\section*{Comments on the metal limit set by junction generation current}

\paragraph{On the statement.}
A reverse-biased silicon diode may carry at most the generation current density $J_{\max}$ from one kind of metal centre. The centres have concentration $N$ and one level $E_t$ in the gap. In a fully depleted layer of width $W$ the largest permitted concentration is
\begin{equation}
N_{\max}(e)=\frac{J_{\max}}{q\,n_i W}\left[\frac{\exp(e)}{c_p}+\frac{\exp(-e)}{c_n}\right],
\qquad e=\frac{E_t-E_i}{kT}. \label{limit}
\end{equation}
At fixed $J_{\max}$, $W$, $T$, $n_i$, $c_n$ and $c_p$, the strictest limit and its position are
\begin{equation}
e^*=\frac12\ln\frac{c_p}{c_n},\qquad
N_{\min}=\frac{2J_{\max}}{q\,n_iW\sqrt{c_nc_p}}. \label{strict}
\end{equation}

\paragraph{On the symbols.}
Energies are electron energies and increase upwards. The elementary charge $q$ is positive, $k$ is the Boltzmann constant, $n_i$ is the intrinsic carrier density and $E_i$ is the Fermi energy at which both carrier densities equal $n_i$. The coefficients $c_n$ and $c_p$, in cm$^3$/s, describe electron capture by an empty centre and hole capture by a full one. The letter $e$ denotes the reduced level energy, and exponentials are written $\exp$. Current densities $J$ without a carrier index are magnitudes.

\paragraph{On ``the level''.}
$E_t$ is the Fermi energy at which the centre is full with probability one half. This definition absorbs state multiplicities. Let the full and empty centre have $g_1$ and $g_0$ states, and let adding an electron cost the energy $E_0$. The equilibrium ratio of full to empty centres is $(g_1/g_0)\exp[(E_F-E_0)/kT]$. Setting this ratio to one at $E_F=E_t$ gives
\begin{equation}
E_t=E_0-kT\ln\frac{g_1}{g_0}.
\end{equation}
No separate multiplicity factor then appears in \eqref{limit}.

\section*{First derivation: occupancy and continuity}

\paragraph{On the four processes.}
Let $f$ be the fraction of centres that are full, and let $n$ and $p$ be the local electron and hole densities. Write $r_n$ for the rate at which a full centre emits an electron to the conduction band, and $r_p$ for the rate at which an empty centre emits a hole to the valence band. Hole emission fills the centre with a valence electron. The occupancy obeys
\begin{equation}
\frac{df}{dt}=c_n n(1-f)-r_nf-c_p p f+r_p(1-f). \label{rate}
\end{equation}

\paragraph{On the emission rates.}
They follow from equilibrium. For nondegenerate carriers,
\begin{equation}
n_0=n_i\exp\frac{E_F-E_i}{kT},\qquad
p_0=n_i\exp\frac{E_i-E_F}{kT},\qquad
\frac{f_0}{1-f_0}=\exp\frac{E_F-E_t}{kT}.
\end{equation}
Detailed balance makes electron capture equal electron emission, and hole capture equal hole emission, each pair separately:
\begin{equation}
r_nf_0=c_nn_0(1-f_0),\qquad r_p(1-f_0)=c_pp_0f_0.
\end{equation}
The Fermi energy cancels in both equations, which leaves
\begin{equation}
r_n=c_nn_i\exp(e),\qquad r_p=c_pn_i\exp(-e). \label{emit}
\end{equation}
The derivation now takes $r_n$ and $r_p$ to keep these values in the depletion layer, where the lattice has the same temperature $T$. The premise excludes a change of the emission rates by the junction field.

\paragraph{On ``fully depleted''.}
This means $n=p=0$ in \eqref{rate}. Its solution from an initial occupancy $f(0)$ is
\begin{equation}
f(t)=f_s+[f(0)-f_s]\exp[-(r_n+r_p)t],\qquad
f_s=\frac{r_p}{r_n+r_p}. \label{settle}
\end{equation}
In the steady state electrons and holes are emitted at equal rates, since $r_nf_s=r_p(1-f_s)$. The pair generation rate per volume is therefore
\begin{equation}
G=Nr_nf_s=\frac{N}{1/r_n+1/r_p}
=\frac{Nn_i}{\exp(e)/c_p+\exp(-e)/c_n}. \label{gen}
\end{equation}
The term with $c_p$ carries $\exp(e)$ because a higher level is harder to reach from the valence band.

\paragraph{On the factor $q$, not $2q$.}
Let the depletion layer extend from the p side at $x=0$ to the n side at $x=W$. Positive current flows towards increasing $x$. In the steady state the continuity equations are
\begin{equation}
\frac{dJ_n}{dx}=-qG,\qquad \frac{dJ_p}{dx}=qG.
\end{equation}
No electrons enter from the p side and no holes enter from the n side, so $J_n(0)=0$ and $J_p(W)=0$. With uniform $G$,
\begin{equation}
J_n(x)=-qGx,\qquad J_p(x)=-qG(W-x),\qquad J_n+J_p=-qGW.
\end{equation}
The two carriers share the current at each $x$. Its magnitude is $J=qGW$, one elementary charge per pair. Inserting \eqref{gen} and requiring $J\le J_{\max}$ gives \eqref{limit}.

\paragraph{On the minimum.}
Let $B(e)$ be the bracket in \eqref{limit}. Its derivatives are
\begin{equation}
B'(e)=\frac{\exp(e)}{c_p}-\frac{\exp(-e)}{c_n},\qquad B''(e)=B(e)>0.
\end{equation}
Since $B$ is strictly convex, its stationary point is its unique minimum. The condition $B'=0$ gives $\exp(2e)=c_p/c_n$, hence $e^*$ in \eqref{strict}. There each term of $B$ equals $1/\sqrt{c_nc_p}$, which gives $N_{\min}$.

\section*{Second derivation: waiting times and induced charge}

\paragraph{On emission, state by state.}
The emission rates can be obtained without the equilibrium carrier densities of a doped crystal. Let $D_c(E)$ be the density of conduction states per volume and energy. An electron in a state at $E$ is captured by an empty centre with the coefficient $\kappa_n(E)$. For nondegenerate electrons thermalised within their band, the capture coefficient is the average
\begin{equation}
c_n=\frac{\int D_c\,\kappa_n\exp(-E/kT)\,dE}{\int D_c\exp(-E/kT)\,dE}.
\end{equation}
Microscopic reversibility fixes the reverse transition. Moving the electron from the centre to an empty state at $E$ takes the energy $E-E_t$ from a lattice at temperature $T$, with multiplicities absorbed in $E_t$. The reverse coefficient is $\kappa_n(E)\exp[-(E-E_t)/kT]$. Summed over the conduction states,
\begin{equation}
r_n=\int D_c\,\kappa_n\exp\!\left(-\frac{E-E_t}{kT}\right)dE
=c_n\exp(e)\int D_c\exp\!\left(-\frac{E-E_i}{kT}\right)dE .
\end{equation}
The last integral is $n_i$ by the definition of $E_i$.

For holes, let $D_v(E)$ be the density of valence states and $\kappa_p(E)$ the coefficient for capture of a hole at $E$. Emission of this hole lifts an electron from $E$ to the centre and costs $E_t-E$. Therefore
\begin{equation}
r_p=\int D_v\,\kappa_p\exp\!\left(-\frac{E_t-E}{kT}\right)dE
=c_p\,n_i\exp(-e),
\end{equation}
where $c_p$ is the average of $\kappa_p$ with weight $D_v\exp(E/kT)$, and $n_i=\int D_v\exp[-(E_i-E)/kT]\,dE$.

\paragraph{On one centre as a clock.}
In the depleted layer a full centre waits for electron emission, and an empty one waits for hole emission. The waits are exponentially distributed, with means
\begin{equation}
t_n=\frac1{r_n}=\frac{\exp(-e)}{c_nn_i},\qquad
t_p=\frac1{r_p}=\frac{\exp(e)}{c_pn_i}. \label{waits}
\end{equation}
One electron emission and one hole emission return the centre to its initial state. The mean duration of the cycle is
\begin{equation}
\tau=\int_0^\infty\!\!\int_0^\infty (s+s')\,r_n\exp(-r_ns)\,r_p\exp(-r_ps')\,ds\,ds'
=t_n+t_p. \label{cycle}
\end{equation}
Successive cycles are independent. By the renewal theorem, the number of completed cycles per unit time tends to $1/\tau$ at long times. The two waits add because they occur one after the other.

\paragraph{On the charge of one cycle.}
Take a planar layer with fixed space charge, bounded by neutral regions that act as electrodes. The Shockley--Ramo theorem assigns a displacement $\Delta x$ of a charge $q$ the external charge $q\,\Delta x/W$. A centre at $x$ sends its electron over the distance $W-x$ to the n side and its hole over $x$ to the p side. Opposite charges moving in opposite directions contribute with the same sign:
\begin{equation}
\Delta Q=q\,\frac{W-x}{W}+q\,\frac{x}{W}=q.
\end{equation}
The position of the centre cancels. There are $NW$ centres per area, so
\begin{equation}
J=\frac{qNW}{\tau},\qquad
N_{\max}=\frac{J_{\max}\,\tau}{qW}. \label{clocklimit}
\end{equation}
Substituting \eqref{waits} and \eqref{cycle} gives \eqref{limit} again.

\paragraph{On the minimum without a derivative.}
The product of the mean waits is independent of the level energy:
\begin{equation}
t_nt_p=\frac{1}{c_nc_pn_i^2}.
\end{equation}
From $(\sqrt{t_n}-\sqrt{t_p})^2\ge0$ follows
\begin{equation}
\tau=t_n+t_p\ge2\sqrt{t_nt_p}=\frac{2}{n_i\sqrt{c_nc_p}},
\end{equation}
with equality when $t_n=t_p$. This equality is $\exp(2e)=c_p/c_n$, and \eqref{clocklimit} turns the bound on $\tau$ into $N_{\min}$. A centre at the strictest level is full half of the time.

\section*{What each route assumes}

\paragraph{On the common premises.}
Both routes take independent centres with one level, nondegenerate band statistics, a uniform lattice temperature, and $n=p=0$ throughout $W$. Capture coefficients and emission rates do not depend on the field. Emitted carriers leave the layer without recapture. The width $W$ is fixed, so the charge on the centres must be small compared with the dopant charge. For the position of the minimum, both routes also hold $c_n$ and $c_p$ fixed while $e$ varies.

\paragraph{On the first route.}
It assumes detailed balance between total capture and total emission for each band in equilibrium. It then uses a mean occupancy, a steady state, and continuity equations with no electron current entering from the p side and no hole current entering from the n side. Its rate equation also describes the approach to the steady state and can retain residual carriers.

\paragraph{On the second route.}
It assumes reversibility for each band state and thermal averages within each band. It then uses independent successive cycles, a long counting time, and planar electrodes with fixed space charge. The current formula in \eqref{clocklimit} needs the mean cycle time. It therefore also holds for independent cycles with another distribution of waits and the same finite mean.

\section*{A diode with gold near midgap}

\paragraph{On the model centre.}
Gold in silicon is represented here by a model centre with a single level at an assumed 0.03 eV above $E_i$. The assumed capture coefficients are $c_n=$ 2 × 10⁻⁹ cm$^3$/s and $c_p=$ 10⁻⁷ cm$^3$/s, and the assumed intrinsic density is 10¹⁰ cm$^{-3}$. The temperature is 300 K and the current budget is 10⁻¹⁰ A/cm$^2$. The resulting limits belong to this model.

\paragraph{On the width.}
Take an abrupt junction whose p side is doped so heavily that the depletion layer lies in the n side. The donor density is $N_D=$ 10¹⁵ cm$^{-3}$, and the total potential drop, built-in part included, is $\psi=$ 5 V. With relative permittivity $\varepsilon_r$ and vacuum permittivity $\varepsilon_0$, Gauss's law gives the field magnitude $qN_D(W-x)/(\varepsilon_r\varepsilon_0)$. Its integral is the potential drop:
\begin{equation}
\psi=\int_0^W\frac{qN_D(W-x)}{\varepsilon_r\varepsilon_0}\,dx
=\frac{qN_DW^2}{2\varepsilon_r\varepsilon_0},\qquad
W=\sqrt{\frac{2\varepsilon_r\varepsilon_0\psi}{qN_D}}.
\end{equation}
The compiled static dielectric constant of silicon, 11.7 at 300 K (Ioffe Institute), gives $W=$ 2.54 $\mu$m.

\paragraph{On the numerical limit.}
The reduced level energy is $e=$ 1.16. The mean waits are $t_n=$ 15.7 ms and $t_p=$ 3.19 ms, so one cycle lasts 18.9 ms on average. Equation \eqref{clocklimit} gives $N_{\max}=$ 4.63 × 10¹⁰ cm$^{-3}$. The strictest level lies 50.6 meV above $E_i$, at $e^*=$ 1.96, with $N_{\min}=$ 3.47 × 10¹⁰ cm$^{-3}$.

Limits for other level energies, with the same capture coefficients, are as follows. The two outer levels are assumed for comparison.

\begin{center}
\begin{tabular}{lc}
Level relative to $E_i$ & $N_{\max}$ (cm$^{-3}$)\\ \hline
0.1 eV below & 5.87 × 10¹²\\
at $E_i$ & 1.25 × 10¹¹\\
0.03 eV above & 4.63 × 10¹⁰\\
0.0506 eV above & 3.47 × 10¹⁰\\
0.1 eV above & 1.20 × 10¹¹
\end{tabular}
\end{center}

Each concentration in the table is below one hundredth of $N_D$. With at most one elementary charge per centre, the space-charge density therefore changes by less than one hundredth.

\paragraph{On ``midgap is worst''.}
This holds for $c_n=c_p$ when $E_i$ lies at midgap. In general \eqref{limit} can be written as
\begin{equation}
N_{\max}(e)=N_{\min}\cosh(e-e^*). \label{cosh}
\end{equation}
The limit is symmetric about $e^*$. A level at $E_i$ has the limit $N_{\min}\cosh e^*$, which in the model is 3.61 times the strictest one. The larger hole capture coefficient moves the strictest level upwards, because faster hole emission compensates the longer climb from the valence band. If $E_i$ is placed at midgap, the compiled gap of 1.12 eV at 300 K (Wing 2021) confirms that the strictest level of the model lies inside the gap.

The curve of $N_{\max}$ has its minimum where the contributions of the two mean waits cross, 50.6 meV above $E_i$. The limit \eqref{clocklimit} and its parts from $t_n$ and $t_p$ are plotted against the level energy, with $c_n=$ 2 × 10⁻⁹ cm$^3$/s, $c_p=$ 10⁻⁷ cm$^3$/s, $n_i=$ 10¹⁰ cm$^{-3}$, $T=$ 300 K, $J_{\max}=$ 10⁻¹⁰ A/cm$^2$ and $W=$ 2.54 $\mu$m held fixed. Far below the crossing the wait for electron emission alone sets the limit, and far above it the wait for hole emission does.

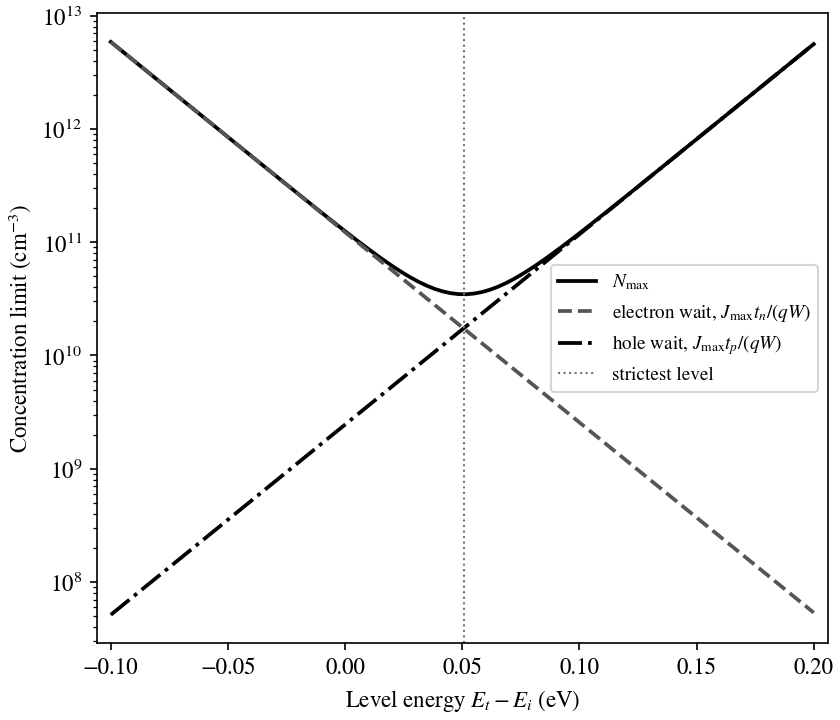

\paragraph{On an uncertain level energy.}
Equation \eqref{cosh} gives the logarithmic slope
\begin{equation}
\frac{d\ln N_{\max}}{de}=\tanh(e-e^*).
\end{equation}
Its magnitude is below one. A shift of the level by $kT$ thus changes $N_{\max}$ by less than a factor $\exp(1)$. If $c_n$ and $c_p$ are known but $E_t$ is not, $N\le N_{\min}$ keeps the current within its budget for each value of $e$.

\paragraph{On residual carriers.}
Keep $n$ and $p$ in \eqref{rate}. The steady occupancy becomes $f=(c_nn+r_p)/(c_nn+r_n+c_pp+r_p)$, and the net pair generation $N[r_nf-c_nn(1-f)]$ is
\begin{equation}
G=N\,\frac{r_nr_p-c_nc_pnp}{r_n+r_p+c_nn+c_pp}.
\end{equation}
Residual carriers lower the numerator or leave it unchanged, and they raise the denominator. At equal $W$, full depletion gives the largest generation rate. A limit calculated with $n=p=0$ therefore also keeps generation within the budget when residual carriers are present.

\paragraph{On the time of the reading.}
Equation \eqref{settle} has the relaxation time $1/(r_n+r_p)$, which is 2.65 ms in the model. After a bias step, the steady-state formula applies once several such times have passed. The final occupancy is 0.831.

\paragraph{On a lost factor of two.}
For $e=0$ and $c_n=c_p=c$, \eqref{gen} gives $G=Ncn_i/2$. With the capture lifetime $\tau_c=1/(Nc)$, the current is $J=qn_iW/(2\tau_c)$. The form $J=qn_iW/\tau_g$ describes the same current with a generation lifetime $\tau_g=2\tau_c$. Substituting $\tau_c$ for $\tau_g$ would halve the permitted concentration.

\paragraph{On metal that enters at the surface.}
The quantity $N$ counts electrically active centres. Suppose that metal with areal density $\Sigma$ enters a wafer of thickness $d$, spreads uniformly, and becomes active in a fraction $\eta$ of its atoms. Then $N=\eta\Sigma/d$, and the surface limit is
\begin{equation}
\Sigma_{\max}=\frac{N_{\max}d}{\eta}.
\end{equation}
For $d=$ 0.775 mm and an assumed active fraction of 0.5, the model centre gives $\Sigma_{\max}=$ 7.17 × 10⁹ cm$^{-2}$.

If the depth profile $N(x)$ is not uniform, \eqref{clocklimit} becomes $J=(q/\tau)\int_0^WN(x)\,dx$, since each centre has the same cycle time and delivers the same charge. The limit $N_{\max}$ then applies to the mean concentration across the depletion layer.